Inferring strut modulus, strut strength and cell size of an open-cell dielectric from its stiffness, strength and fracture energy

QUESTION

I have an exercise on a model open-cell methylsilsesquioxane dielectric. Its relative density (network density over the density of the solid in the struts) is D = 0.25. The following values were made for the exercise and rounded as data are:

Young's modulus of the network: E = 58 MPa, uncertainty 4 %
Tensile strength without a crack: σ = 6.6 MPa, uncertainty 5 %
Fracture energy: G = 0.095 J/m², uncertainty 8 %
Relative density: D = 0.25, uncertainty 3 %

Each uncertainty is one standard deviation of the natural logarithm of the quantity, times 100 %. Rounding is included, and the four errors are independent.

The struts bend and break at a fixed surface stress. How do I get their modulus Es, their strength s and the cell size L? How do the data errors carry through? And what fracture energy follows at D = 0.20 if Es, s and L stay the same?

ANSWER

The three network properties fix the three unknowns. E and G alone would leave s and L entangled; the strength σ separates them.

1. The model

Let the struts have length L and a square cross-section of side t. Each cell has volume L³ and contains n struts. Disregarding their overlap at the nodes,

D = n t²L/L³ = n (t/L)².

I take n = 3, an assumed value. The other premises are:

• Each area L² normal to the load carries a force F. Within a cell height L, this force passes through one strut lying across the load.
• That strut bends as a slender, linearly elastic beam with small deflection. Its end nodes shift but do not rotate. Other deformations are disregarded.
• A strut breaks when its largest bending stress reaches s.
• On scales much larger than L, the network is an isotropic elastic solid with Poisson's ratio zero. The crack and the sample are much larger than L.

2. Modulus and strength

At distance x from one end, the bending moment is M = F(L/2 − x). The second moment of area is I = t⁴/12. Integrating the beam equation Es I y″ = M with y(0) = y′(0) = 0 gives the end deflection

δ = FL³/(12 Es I) = FL³/(Es t⁴),

and also y′(L) = 0, as the non-rotating node requires. The network stress is F/L² and its strain is δ/L, so

E = F/(Lδ) = Es (t/L)⁴ = Es D²/n².

The largest moment, FL/2, sits at the strut ends. It produces a surface stress (FL/2)(t/2)/I = 3FL/t³. Setting this equal to s gives the breaking force F* = s t³/(3L), and hence

σ = F*/L² = (s/3)(D/n)^(3/2).

3. Toughness and fracture energy

For a mode-I crack with stress intensity K, the opening stress at distance r ahead of the tip is K/√(2πr). Let the first unbroken strut carry this stress over an area L × L. Its force is

F = L ∫₀ᴸ K/√(2πr) dr = K L √(2L/π).

Take the crack to advance when this force reaches F* = σL². The fracture toughness is then

K = σ √(πL/2) = (s/3) √(πL/2) (D/n)^(3/2).

Thus K scales as s √L D^(3/2). Irwin's relation for this elastic solid, G = K²/E, gives

G = π s² L D/(18 n Es).

The factor D³ from K² is divided by D² from E, which leaves one power of D.

This also shows why the strength is needed. Replace L by qL and s by s/√q, with any positive q: E and G do not change. Measurements of these two at further known densities would still give s²L, but not s and L separately.

4. Inverting the data

Solving the three relations gives

Es = n² E/D²
s = 3σ (n/D)^(3/2)
L = 2GE/(πσ²).

With the values of the exercise:

Es = 8.4 GPa
s = 0.82 GPa
L = 81 nm

Neither D nor n appears in the formula for L. If n were larger by a factor f, the inferred Es would rise by f² and s by f^(3/2), while L would stay put.

L does depend on the rule for the tip strut. If that strut collected stress over a distance pL instead of L, its force would be KL√(2pL/π), and the inferred L would be multiplied by p.

How does the strength measurement single out one cell size? The falling curve shows all pairs of L and s that reproduce the measured E and G at D = 0.25 and n = 3, with Es = 8.4 GPa, and the horizontal line marks the s that follows from σ. Along the curve a larger cell goes with a weaker strut, and only the crossing at L = 81 nm fits all three measurements.

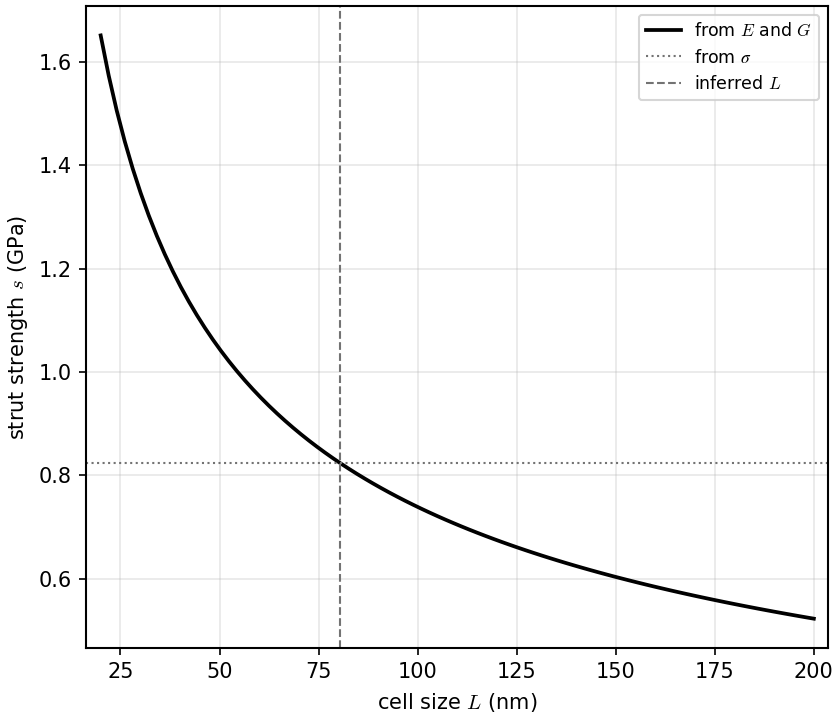

5. Carrying the errors through

Take logarithms, with n fixed:

ln Es = ln E − 2 ln D + constant
ln s = ln σ − (3/2) ln D + constant
ln L = ln G + ln E − 2 ln σ + constant

These relations are linear, so the variances follow without a small-error expansion. Write u(X) for the standard deviation of ln X:

u(Es)² = u(E)² + 4u(D)²
u(s)² = u(σ)² + (9/4)u(D)²
u(L)² = u(G)² + u(E)² + 4u(σ)²

The results are u(Es) = 7.2 %, u(s) = 6.7 % and u(L) = 13 %. Going one standard deviation down and up in the logarithm gives these intervals:

Es: 7.8 to 9.0 GPa
s: 0.77 to 0.88 GPa
L: 70 to 92 nm

They describe the data errors within the model at the assumed n. The strength measurement supplies 56 % of the variance of ln L, because σ enters squared.

The inferred parameters share data, so their errors are correlated:

cov(ln Es, ln s) = 3u(D)²
cov(ln Es, ln L) = u(E)²
cov(ln s, ln L) = −2u(σ)²

The last line gives a correlation coefficient of −0.55 between ln s and ln L. A strength reading that is too high makes the struts look too strong and the cells too small.

6. Fracture energy at the other density

For unchanged Es, s, L and n, G is proportional to D. Calling the new density D′,

G′ = G D′/D = 0.076 J/m² at D′ = 0.20.

Treat D′ as exactly specified. Then

u(G′)² = u(G)² + u(D)²,

which gives u(G′) = 8.5 %.

The same G′ follows from inserting the inferred Es, s and L into the formula of section 3, but its error then needs the covariances. Leaving them out would give √[u(Es)² + 4u(s)² + u(L)²] = 20 %. With them, the errors of σ and E cancel and the value 8.5 % returns. So report the covariances along with the three parameters, or predict directly from the measured G.